\section*{Carry-over in a ten-cycle oxide etch: margin comments}

\paragraph{The question.} A model fluorocarbon process removes an SiO$_2$ layer of 3~nm in exactly ten cycles from a clean surface. A fraction $r=$ 0.7 of the film survives each cycle. Predict the response when one condition changes:
\begin{itemize}
\item[(a)] the deposit $D$ per cycle falls by 10\%;
\item[(b)] $r$ falls to 0.5;
\item[(c)] all film is stripped after cycle 5, without loss of oxide;
\item[(d)] the run starts with the steady carried-over film.
\end{itemize}

\paragraph{At ``film before activation $n$''.} Each cycle deposits, then activates. The film $F_n$ therefore contains the fresh deposit and the survivors of the previous cycle:
\begin{equation}
F_n=D+rF_{n-1},\quad F_0=0
\;\Rightarrow\;
F_n=D\sum_{j=0}^{n-1}r^j=D\,\frac{1-r^n}{1-r}.
\end{equation}

\paragraph{At ``etch depth proportional to film''.} Write $e_n=\kappa F_n$, with $\kappa$ independent of $n$, $D$ and $r$. For $0<r<1$ the etch per cycle drifts upward to $e_\infty=\kappa D/(1-r)$, with $e_n=e_\infty(1-r^n)$.

\paragraph{At ``total lag''.} Summing $e_n$ over $N$ cycles gives the depth while oxide remains:
\begin{equation}
E_N=e_\infty(N-L_N),\qquad L_N=\frac{r(1-r^N)}{1-r}.
\end{equation}
The lag behind the steady line $Ne_\infty$ is $e_\infty L_N$; it tends to $e_\infty r/(1-r)$ as $N\to\infty$. Setting $E_{10}$ equal to the layer thickness gives $e_\infty=$ 0.388~nm. The lag is 0.880~nm after ten cycles, and its limit is 0.905~nm.

\paragraph{Reasoning first.}
\begin{itemize}
\item[(a)] Every $F_n$ is proportional to $D$, so the depth falls by the same 10\%. The lag counted in cycles, $L_N$, stays fixed.
\item[(b)] Every $F_n$ with $n>1$ shrinks, so the depth falls. The steady etch falls by the factor 0.600, but $L_{10}$ falls too, so the depth keeps more than this fraction.
\item[(c)] The strip removes the survivors $rF_5$. Their absence fades by a factor $r$ per cycle, so depth is lost, but less than one full lag $e_\infty r/(1-r)$, because $F_5<F_\infty$.
\item[(d)] The film is steady from the first activation. The lag vanishes and the layer clears $L_{10}=$ 2.27 cycles' worth of steady etching earlier.
\end{itemize}

\paragraph{Then calculation.}
\begin{itemize}
\item[(a)] $E_{10}$ becomes 2.70~nm, leaving 0.300~nm of oxide.
\item[(b)] With $\kappa D$ fixed, $e_\infty$ becomes 0.233~nm and $E_{10}$ becomes 2.10~nm. The depth falls although the lag shrinks to 0.233~nm.
\item[(c)] The missing film over the last five cycles costs
\begin{equation}
\Delta E=\kappa rF_5\sum_{j=0}^{4}r^j
=e_\infty\,\frac{r(1-r^5)^2}{1-r},
\end{equation}
which is 0.627~nm; the depth is 2.37~nm.
\item[(d)] Clearing needs 7.73 steady etches, so it occurs during cycle 8.
\end{itemize}

\paragraph{At ``what is held fixed''.} Answer (b) depends on $\kappa$. Suppose instead that depth is proportional to the film consumed, $e_n=c(1-r)F_n$ with $c$ fixed. Then $e_\infty=cD$ does not depend on $r$, and lowering $r$ reduces the lag alone. The sign reverses: ten cycles could remove 3.49~nm of oxide, so the layer clears early.

Does a lower surviving fraction slow the etch or speed it up? The plot shows the depth that ten cycles could remove from a clean surface against $r$, with $D$ fixed and with $\kappa$ or $c$ held at the value that gives 3 nm at $r=$ 0.7. The two curves cross there with opposite slopes: as $r$ falls, the depth drops if $\kappa$ is fixed and rises if $c$ is fixed.

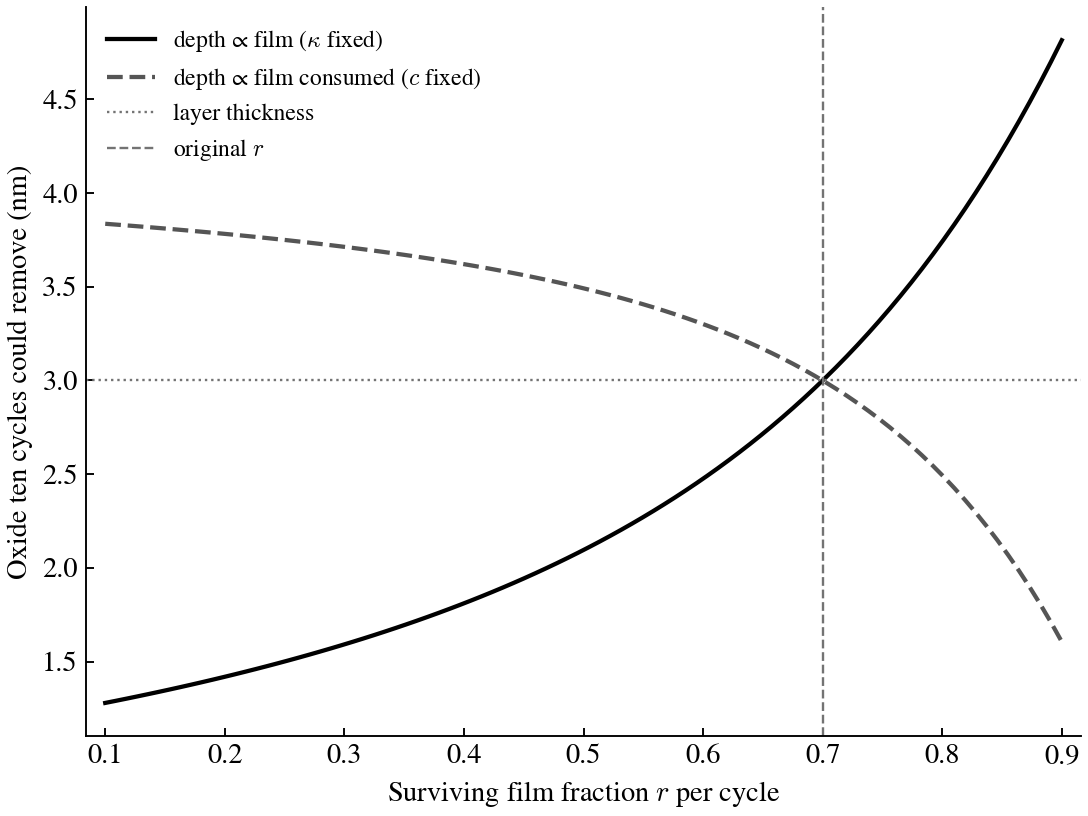

